Dear colleague,

When you fit your Ni-on-TiN transients with the Scharifker–Mostany formula, you assume that the diffusion field round each nucleus is steady, although the nucleus grows and its field starts to form at its birth. Here I drop that assumption and keep the others. The formula keeps its form, but its constant $k$ becomes $k(1+3k/8)$ to first order, a correction that goes as the square root of the concentration. For a model of your sulfate bath, whose assumed parameters I give below, leaving it out makes the fitted site density too high by 5.0 %.

**The premises and the uncorrected transient**

The potential is stepped at $t=0$. Ions of charge number $z$ and bulk concentration $c$ are deposited as a metal of molar volume $V_m$, and this reaction carries the whole current. I count cathodic current as positive, write $F$ for the Faraday constant, and use the pure number $\varepsilon=cV_m$. The premises are these.

1. The ions move by diffusion alone, with a constant coefficient $D$, in a semi-infinite solution at rest. Their concentration vanishes on the metal surface.
2. The substrate is a plane that takes up no ions. It carries $N_0$ sites per unit area, placed independently at random, each activated once at the first-order rate $A$. At time $u$, nuclei are therefore born at the rate $N_0Ae^{-Au}$ per unit area.
3. A nucleus is a hemisphere that starts from zero radius, and its current is computed as if it were alone.
4. Competition between nuclei is described by planar diffusion zones. Each nucleus is replaced by a disc that would draw the same current by planar diffusion of the same age. The area covered by the discs then draws the planar current density belonging to the time $t$ since the step.

Take a nucleus of age $\tau=t-u$ and radius $R(\tau)$. No flux crosses the substrate, so the concentration $C(r,\tau)$ at distance $r$ from its centre is that round a full sphere:

$$
\frac{\partial C}{\partial\tau}=\frac{D}{r^2}\frac{\partial}{\partial r}\left(r^2\frac{\partial C}{\partial r}\right),\qquad C(R,\tau)=0,\qquad C(\infty,\tau)=C(r,0)=c. \tag{1}
$$

The arriving ions become metal, which fixes the growth rate and the current $I$ of the nucleus:

$$
\frac{dR}{d\tau}=V_mD\left.\frac{\partial C}{\partial r}\right|_{R},\qquad I=\frac{2\pi zF}{V_m}R^2\frac{dR}{d\tau}. \tag{2}
$$

The assumption under study enters now: the left side of the diffusion equation in (1) is set to zero, and the initial condition is given up. Then $C=c(1-R/r)$, the surface gradient is $c/R$, and (2) gives

$$
R_0=(2\varepsilon D\tau)^{1/2},\qquad I_0=2\pi zFDcR_0, \tag{3}
$$

where the subscript marks the steady-field values.

Planar diffusion of age $\tau$ supplies the Cottrell current density $j(\tau)=zFc(D/\pi\tau)^{1/2}$. By premise 4 the zone of the nucleus has the area

$$
S(\tau)=\frac{I_0(\tau)}{j(\tau)}=\pi kD\tau,\qquad k=(8\pi\varepsilon)^{1/2}. \tag{4}
$$

Adding the zones of all nuclei, without regard to overlap, gives the extended coverage

$$
\theta(t)=N_0\int_0^t Ae^{-Au}S(t-u)\,du=N_0\pi kD\left(t-\frac{1-e^{-At}}{A}\right). \tag{5}
$$

The number of zones over a given point follows a Poisson distribution with mean $\theta$, so the point is uncovered with probability $e^{-\theta}$. The current density is then

$$
i=zFc\left(\frac{D}{\pi t}\right)^{1/2}\left(1-e^{-\theta}\right), \tag{6}
$$

which, with (5), is the Scharifker–Mostany transient. For $At\gg1$ it has the instantaneous limit $\theta=N_0\pi kDt$. For $At\ll1$ it has the progressive limit $\theta=N_0\pi kDAt^2/2$.

The steady field reaches (6) through one quantity, the current $I_0$ in (4), so that is what I must recompute. The steady profile has a deficit $c-C=cR/r$, whose volume integral diverges, whereas the nucleus has consumed a finite number of ions. The time derivative in (1) cuts this deficit off at distances of order $2(D\tau)^{1/2}$. The expansion parameter is the ratio of the radius to that distance,

$$
\lambda_0=\frac{R_0}{2(D\tau)^{1/2}}=\left(\frac{\varepsilon}{2}\right)^{1/2}=\frac{k}{4\sqrt\pi}.
$$

It does not depend on age. Waiting longer does not make the field steadier, because the radius and the diffusion length grow in proportion.

**The growing nucleus with the time derivative kept**

That proportionality lets us solve (1) and (2) by similarity. Put

$$
\eta=\frac{r}{2(D\tau)^{1/2}},\qquad R=2\lambda(D\tau)^{1/2},
$$

with a constant $\lambda$ to be found. With primes for derivatives in $\eta$, the diffusion equation becomes

$$
C''+\left(\frac{2}{\eta}+2\eta\right)C'=0. \tag{7}
$$

Hence $C'$ is proportional to $e^{-\eta^2}/\eta^2$, and the solution that meets the conditions in (1) is

$$
C=c\left[1-\frac{G(\eta)}{G(\lambda)}\right],\qquad G(\eta)=\int_\eta^\infty\frac{e^{-s^2}}{s^2}\,ds=\frac{e^{-\eta^2}}{\eta}-\sqrt\pi\,\operatorname{erfc}\eta. \tag{8}
$$

The initial condition holds because $\eta\to\infty$ as $\tau\to0$ at fixed $r$. Differentiating (8) at the surface gives

$$
\left.\frac{\partial C}{\partial r}\right|_R=\frac{c}{R\,h(\lambda)},\qquad h(\lambda)=\lambda e^{\lambda^2}G(\lambda)=1-\sqrt\pi\,\lambda e^{\lambda^2}\operatorname{erfc}\lambda. \tag{9}
$$

Since $R\,dR/d\tau=2\lambda^2D$, the growth law in (2) reduces to one equation for $\lambda$:

$$
2\lambda^2h(\lambda)=\varepsilon,\qquad\text{that is,}\qquad \lambda^2h(\lambda)=\lambda_0^2. \tag{10}
$$

The steady-field assumption amounts to putting $h=1$.

Two integral forms settle the sign of the correction and the uniqueness of the root. Substituting $s=\lambda y$ in (8), and then $w=\lambda^2(y^2-1)$, gives

$$
h=\int_1^\infty\frac{e^{-\lambda^2(y^2-1)}}{y^2}\,dy,\qquad 2\lambda^2h=\int_0^\infty\frac{e^{-w}\,dw}{(1+w/\lambda^2)^{3/2}}. \tag{11}
$$

The second integral rises monotonically from 0 to 1 as $\lambda$ runs from zero to infinity, so (10) has one root for each $\varepsilon$ between 0 and 1. The first shows that $h<1$, and hence that $\lambda>\lambda_0$. The nucleus grows faster than (3) says.

By (2), the current at a given age is proportional to $\lambda^3$. Therefore

$$
\frac{I(\tau)}{I_0(\tau)}=f,\qquad f=\left(\frac{\lambda}{\lambda_0}\right)^3=h(\lambda)^{-3/2}. \tag{12}
$$

The factor $f$ depends on $\varepsilon$ and is the same at every age. It multiplies each zone area in (4) and comes out of the integral in (5). The corrected transient is

$$
i=zFc\left(\frac{D}{\pi t}\right)^{1/2}\left\{1-\exp\left[-N_0\pi fkD\left(t-\frac{1-e^{-At}}{A}\right)\right]\right\}. \tag{13}
$$

It holds under premises 1 to 4, for any $A$ and for $0<\varepsilon<1$.

**The first correction**

For small $\lambda$, (9) gives $h=1-\sqrt\pi\,\lambda+2\lambda^2+O(\lambda^3)$. Iterating (10) in the form $\lambda=\lambda_0h^{-1/2}$ yields

$$
\frac{\lambda}{\lambda_0}=1+\frac{\sqrt\pi}{2}\lambda_0+\left(\frac{5\pi}{8}-1\right)\lambda_0^2+O(\lambda_0^3).
$$

Cubing this and inserting $\lambda_0=k/(4\sqrt\pi)$, I find

$$
f=1+\frac{3}{8}k+\left(\frac{21}{128}-\frac{3}{16\pi}\right)k^2+O(k^3). \tag{14}
$$

You can read the coefficient $3/8$ from the profile. Close to the nucleus, where $\eta\ll1$, we have $G\simeq1/\eta-\sqrt\pi$, and (8) becomes

$$
C\simeq\frac{c}{1-\sqrt\pi\,\lambda}\left(1-\frac{R}{r}\right).
$$

This is a steady profile, but one that heads for the concentration $c(1+k/4)$, to first order, in place of $c$. The current in (3) goes as $c^{3/2}$, and three halves of $k/4$ is $3k/8$.

At fixed $N_0$, $A$ and $D$, expansion of (13) gives the relative change in the measured current,

$$
\frac{\delta i}{i}=\frac{3k}{8}\,\frac{\theta}{e^\theta-1}+O(k^2), \tag{15}
$$

with $\theta$ taken from (5). The first-order change starts at $3k/8$ and dies away as the zones cover the substrate. The Cottrell tail is unchanged.

For the peak, let $\Theta=f\theta$ be the exponent in (13). Setting $di/dt=0$ gives $e^\Theta-1=2t\,d\Theta/dt$. The right side is $2\Theta$ in the instantaneous limit and $4\Theta$ in the progressive limit, so in either limit the peak lies at a fixed value of $\Theta$. Its time $t_m$ and height $i_m$ then scale as follows.

| Limit | Factor on $t_m$ | Factor on $i_m$ | First-order $\delta t_m/t_m$ | First-order $\delta i_m/i_m$ |
|---|---|---|---|---|
| Instantaneous | $f^{-1}$ | $f^{1/2}$ | $-3k/8$ | $3k/16$ |
| Progressive | $f^{-1/2}$ | $f^{1/4}$ | $-3k/16$ | $3k/32$ |

**Two changes to premises 1 and 4 that leave $3k/8$ as it is**

Premise 1 holds the solution at rest. Suppose instead that the growing metal pushes aside an incompressible liquid that slips along the substrate, with radial velocity $v=(R/r)^2\,dR/d\tau$. This adds $v\,\partial C/\partial r$ to the left side of (1) and $-2\lambda^3/\eta^2$ to the bracket in (7). The integrand of $h$ in (11) gains the factor $\exp[2\lambda^2(1-1/y)]$, which lies between 1 and $e^{2\lambda^2}$. Because $\lambda^2$ is of order $k^2$, the flow alters the second-order term of (14) and leaves $3k/8$ as it is.

Premise 4 sizes a zone with $j(t-u)$ but draws $j(t)$ through it. If you size it with $j(t)$ as well, the integrand of (5) gains the factor $[t/(t-u)]^{1/2}$. That leaves the instantaneous limit unchanged and multiplies the progressive $\theta$ by $4/3$. With either rule the extended coverage is linear in the current of a single nucleus, so it acquires the same factor $f$. The numbers below use premise 4 as stated.

**The size for nickel on TiN**

I represent your sulfate bath by a model with $z=2$ and $c=$ 100 mol/m³, and I assume a molar volume of 6.6 cm³/mol for the deposit. The TiN is represented by the inert plane of premise 2. The results belong to this model and are not measured properties of either solid.

Here $\varepsilon$ is 6.60 × 10⁻⁴ and $k$ is 0.129. The root of (10) is $\lambda=$ 0.01846, against $\lambda_0=$ 0.01817. An isolated nucleus is thus larger in radius by 1.6 % and draws 5.0 % more current than (3) predicts. The correction to the current is 76 times $\varepsilon$, because it starts at order $\varepsilon^{1/2}$. By the bound above, the displacement flow would change $h$ at this $\lambda$ by less than 0.07 %.

The table adds a weaker and a stronger bath. Its last column comes from the numerical root of (10).

| $c$ (mol/m³) | $k$ | First order, $3k/8$ (%) | $f-1$ through second order (%) | $f-1$ from the root (%) |
|---|---|---|---|---|
| 10 | 0.0407 | 1.53 | 1.54 | 1.54 |
| 100 | 0.129 | 4.83 | 5.00 | 5.01 |
| 500 | 0.288 | 10.8 | 11.7 | 11.7 |

In all three baths the first-order term supplies more than nine tenths of the correction. The table needs no value of $D$, $N_0$ or $A$, since none of them appears in (10).

The concentration $c$ runs up to 500 mol/m³ in the plot of $f-1$ below, with $V_m$ fixed at 6.6 cm³/mol. The correction rises steeply in dilute baths, where it follows the square-root law $3k/8$. As $c$ grows, this first-order term falls increasingly short of the result from the root of (10), whereas the series (14) through second order can hardly be told from that result over the whole range.

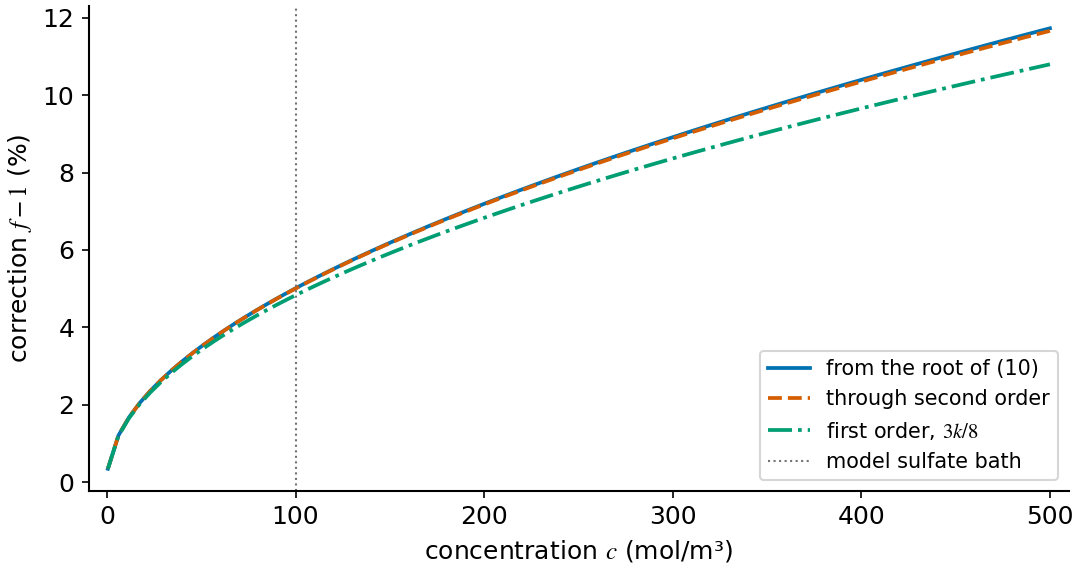

To show the effect on a whole transient, I return to 100 mol/m³ and assume $D=$ 6 × 10⁻⁶ cm²/s, $N_0=$ 10⁶ cm⁻² and $A=$ 5 s⁻¹. The uncorrected formula (6) peaks at 0.877 s with a current density of 23.0 mA/cm². There $At_m$ is 4.39 and $\theta$ is 1.65. The corrected formula (13) peaks at 0.849 s with 23.4 mA/cm².

The peak therefore comes 3.2 % earlier, a shift that lies between those of the two limits. It is higher by 1.93 %. Since $di/dt$ vanishes at the peak, the first-order change in height is (15) evaluated there, which gives 1.89 %.

**What this does to your fit**

Equations (6) and (13) are the same family of curves, because $f$ and $N_0$ appear in (13) as a product. A transient that obeys (13) is reproduced by (6) without any residual, with the correct $D$, the correct $A$ and the apparent site density

$$
N_0^{\mathrm{app}}=fN_0\simeq N_0\left[1+\frac38(8\pi cV_m)^{1/2}\right].
$$

The initial nucleation rate $AN_0$ is overestimated by the same factor. A good fit is therefore no test of the steady-field assumption. To detect the correction by comparing the fit with a count of nuclei in the 100 mol/m³ bath, you would need both to better than 5.0 %.

The bias also gives a false trend in a concentration series. If the true site density stays fixed while you go from 10 to 500 mol/m³, the model's fitted density rises by 10 %. Before you attribute such a rise to new sites on the TiN, divide each fitted $N_0$ by the $f$ of its own bath, from (10) and (12) or from the series (14), and leave the fitted $A$ and $D$ as they are.

With best regards